# The weak charge of a nucleus, argued out

**Student:** The Z boson couples to electrons and to quarks, with vector and axial parts on each side. How can all that become one number times $\gamma_5$?

**Lecturer:** By four premises.

1. Electrons and quarks exchange one Z at tree level, and we keep the lowest order in derivatives divided by the Z mass $M_Z$.
2. The nucleus is fixed, and its internal state is a stationary state of definite parity under the strong and electromagnetic forces.
3. We average over the orientations of the nuclear spin, which isolates the spin-independent interaction.
4. The up and down quark densities share one normalised spherical shape $\rho(r)$, with $\int\rho\,d^3r=1$. The net density of every other flavour, quarks minus antiquarks, is zero at every point.

Conventions: $\hbar=c=1$ until the numbers, metric $(+,-,-,-)$, $\gamma_5=i\gamma^0\gamma^1\gamma^2\gamma^3$, and left-handed projector $P_L=(1-\gamma_5)/2$. I write $s^2=\sin^2\theta_W$.

## From exchange to contact

**Lecturer:** The Z field has the Lagrangian density

$$\mathcal L=-\tfrac14 Z_{\mu\nu}Z^{\mu\nu}+\tfrac12M_Z^2Z_\mu Z^\mu-kZ_\mu J^\mu,\qquad k=\frac{g}{\cos\theta_W},$$

where $g$ is the weak SU(2) coupling. The Standard Model current is

$$J^\mu=\sum_f\bar f\gamma^\mu\left(T_{3f}P_L-Q_fs^2\right)f=\tfrac12\sum_f\bar f\gamma^\mu\left(g_V^f-g_A^f\gamma_5\right)f,$$

$$g_V^f=T_{3f}-2Q_fs^2,\qquad g_A^f=T_{3f}.$$

Here $T_{3f}$ is the weak isospin of the left-handed fermion and $Q_f$ its charge in units of the proton charge. The field equation is

$$\partial_\mu Z^{\mu\nu}+M_Z^2Z^\nu=kJ^\nu .$$

At lowest order in derivatives, $Z^\nu=kJ^\nu/M_Z^2$.

**Student:** You threw away the propagation. A force carrier with a finite range isn't a contact.

**Lecturer:** Take a static source. The time component obeys $(M_Z^2-\nabla^2)Z^0=kJ^0$, whose Green function is $e^{-M_Zr}/(4\pi r)$. Its integral over space is

$$\int_0^\infty4\pi r^2\,\frac{e^{-M_Zr}}{4\pi r}\,dr=\frac1{M_Z^2}.$$

Expand the source about the field point. The constant term gives $kJ^0/M_Z^2$, the linear term vanishes by symmetry, and the quadratic term gives $k\nabla^2J^0/M_Z^4$. Premise 1 drops that last term and those of higher order.

Putting the solution back into $\mathcal L$ gives

$$\mathcal L_{\rm eff}=\frac{k^2}{2M_Z^2}J_\mu J^\mu-\frac{k^2}{M_Z^2}J_\mu J^\mu=-\frac{k^2}{2M_Z^2}J_\mu J^\mu .$$

**Student:** So the electron–quark coupling carries that factor of one half?

**Lecturer:** No. With $J=J_e+J_q$, the square contains $2J_e\cdot J_q$, so the half cancels:

$$\mathcal L_{eq}=-\frac{k^2}{M_Z^2}J_{e\mu}J_q^\mu .$$

Now use the tree-level relations $M_W=M_Z\cos\theta_W$ and $G_F/\sqrt2=g^2/(8M_W^2)$:

$$\frac{k^2}{M_Z^2}=\frac{g^2}{M_W^2}=4\sqrt2\,G_F .$$

## Which products survive?

**Student:** There are still four products: vector–vector, axial–axial and two mixed ones. Why favour the mixed product with the vector on the quark?

**Lecturer:** Look at the quark currents in the orientation-averaged nucleus. Their expectation values are spherically symmetric.

- **Axial charge density.** It changes sign under inversion. A function of $r$ alone doesn't change under inversion, so this density is zero.
- **Axial spatial current.** Spherical symmetry demands $\hat{\mathbf r}\,a(r)$, which is odd under $\mathbf r\to-\mathbf r$. An axial vector field in a state of definite parity is even, so $a=0$.
- **Vector spatial current.** It has the form $\hat{\mathbf r}\,v(r)$. Each quark flavour is conserved by the strong and electromagnetic forces, so in a stationary state the divergence vanishes and $r^2v(r)$ is constant. Regularity at the origin makes the constant zero.

What remains on the quark side is the vector charge density. On the electron side it multiplies a vector part, which conserves parity, and an axial part, which violates it. We want the latter.

**Student:** Then show me the couplings before you add anything.

**Lecturer:** The electron has $T_3=-\tfrac12$, hence $g_A^e=-\tfrac12$. The relevant part of $\mathcal L_{eq}$ is

$$-4\sqrt2\,G_F\cdot\tfrac14\left(-g_A^e g_V^q\right)\bar e\gamma_\mu\gamma_5e\,\bar q\gamma^\mu q
=\frac{G_F}{\sqrt2}C_{1q}\,\bar e\gamma_\mu\gamma_5e\,\bar q\gamma^\mu q,$$

with $C_{1q}=2g_A^eg_V^q=-g_V^q$. Thus

| Quark | $T_3$ | $Q$ | $C_{1q}$ |
|---|---|---|---|
| up | $\tfrac12$ | $\tfrac23$ | $-\tfrac12+\tfrac43s^2$ |
| down | $-\tfrac12$ | $-\tfrac13$ | $\tfrac12-\tfrac23s^2$ |

## Coherent addition

**Student:** A nucleon also contains quark–antiquark pairs. Surely you can't count three quarks and stop.

**Lecturer:** The operator $\int q^\dagger q\,d^3r$ counts quarks minus antiquarks of one flavour. Pairs cancel in it. A proton has net content $uud$ and a neutron $udd$, so a nucleus with $Z$ protons and $N$ neutrons has

$$N_u=2Z+N,\qquad N_d=Z+2N,$$

and net number zero for the other flavours. With premise 4, the net densities are $N_u\rho(r)$ for up, $N_d\rho(r)$ for down and zero for the other flavours. They enter the amplitude linearly, which is what coherent addition means here.

For the time component, $\bar e\gamma^0\gamma_5e=e^\dagger\gamma_5e$, because $(\gamma^0)^2=1$. The interaction has no time derivatives, so its Hamiltonian density is minus its Lagrangian density. The operator acting on one electron is therefore

$$H=-\frac{G_F}{\sqrt2}\left[C_{1u}(2Z+N)+C_{1d}(Z+2N)\right]\gamma_5\,\rho(r).$$

Define the weak charge by

$$Q_W=-2\left[C_{1u}(2Z+N)+C_{1d}(Z+2N)\right].$$

Then

$$\boxed{H=\frac{G_F}{2\sqrt2}\,Q_W\,\gamma_5\,\rho(r)}$$

Insert the couplings. The terms without $s^2$ in the bracket give $(N-Z)/2$. Those with $s^2$ give

$$s^2\left[\tfrac43(2Z+N)-\tfrac23(Z+2N)\right]=2Zs^2 .$$

Hence

$$\boxed{Q_W=-N+Z\left(1-4\sin^2\theta_W\right)}$$

**Student:** If protons and neutrons are distributed differently, doesn't the weak charge change?

**Lecturer:** Its definition uses the integrated quark numbers, so it stays. Replace the common shape in premise 4 by separate spherical densities $n_u(r)$ and $n_d(r)$. For $Q_W\ne0$, the same Hamiltonian holds with

$$\rho(r)=-\frac{2}{Q_W}\left[C_{1u}n_u(r)+C_{1d}n_d(r)\right],$$

which still integrates to one.

## Signs and symmetries

**Student:** I could define $\gamma_5$ with the opposite sign. Does your Hamiltonian then reverse the physics?

**Lecturer:** Put $\gamma_5'=-\gamma_5$. The left-handed projector becomes $(1+\gamma_5')/2$, and the same operator reads $H=-G_FQ_W\gamma_5'\rho/(2\sqrt2)$. The written sign changes; the operator doesn't.

**Student:** And does it violate time reversal as well as parity?

**Lecturer:** Parity acts on the spinor with $\gamma^0$ and sends $\mathbf r$ to $-\mathbf r$. Since $\gamma^0\gamma_5\gamma^0=-\gamma_5$ and $\rho$ is spherical, $H$ is odd under parity.

In the Dirac representation, time reversal is $i\gamma^1\gamma^3$ times complex conjugation. There $\gamma_5$ is real and commutes with $\gamma^1\gamma^3$, and $\rho$ is real and static. So $H$ is even under time reversal.

## Numbers for caesium

**Student:** Let me try $^{133}$Cs, with $Z=$ 55 and $N=$ 78. What do I take for the constants?

**Lecturer:** Use assumed model parameters: $\sin^2\theta_W=$ 0.23 and $G_F=$ 1.17 × 10⁻²³ eV$^{-2}$ in natural units.

**Student:** The net quark numbers are $N_u=$ 188 and $N_d=$ 211. The couplings are $C_{1u}=$ −0.193 and $C_{1d}=$ 0.347. That gives $Q_W=$ −73.6.

**Lecturer:** Check it by nucleons. The neutrons contribute −78 and the protons 4.40; the proton part is less than a tenth of the neutron part in magnitude. The sum agrees with yours.

Compare the proton and neutron contributions with their sum $Q_W$ as $\sin^2\theta_W$ varies, with $Z=$ 55 and $N=$ 78 held fixed. The neutron part stays constant, while the proton part falls and passes through zero at $\sin^2\theta_W=1/4$, where $Q_W=-N$. The assumed value, marked by the vertical line, lies close to that crossing, which is why the neutrons dominate.

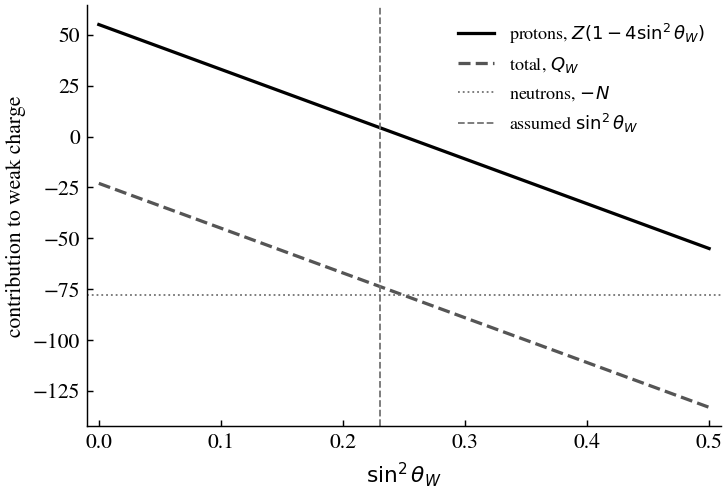

To restore units, multiply $G_F$ by $(\hbar c)^3$, which turns an inverse energy squared into energy times volume. The strength multiplying $\gamma_5\rho(r)$ is

$$K=\frac{G_F(\hbar c)^3}{2\sqrt2}\,Q_W .$$

For these parameters, $K=$ −5.80 × 10⁻¹³ $E_{\rm h}a_0^3$, where $E_{\rm h}$ is the hartree and $a_0$ the Bohr radius. Between electron states $a$ and $b$, the matrix element is $K\int\psi_a^\dagger\gamma_5\psi_b\,\rho\,d^3r$.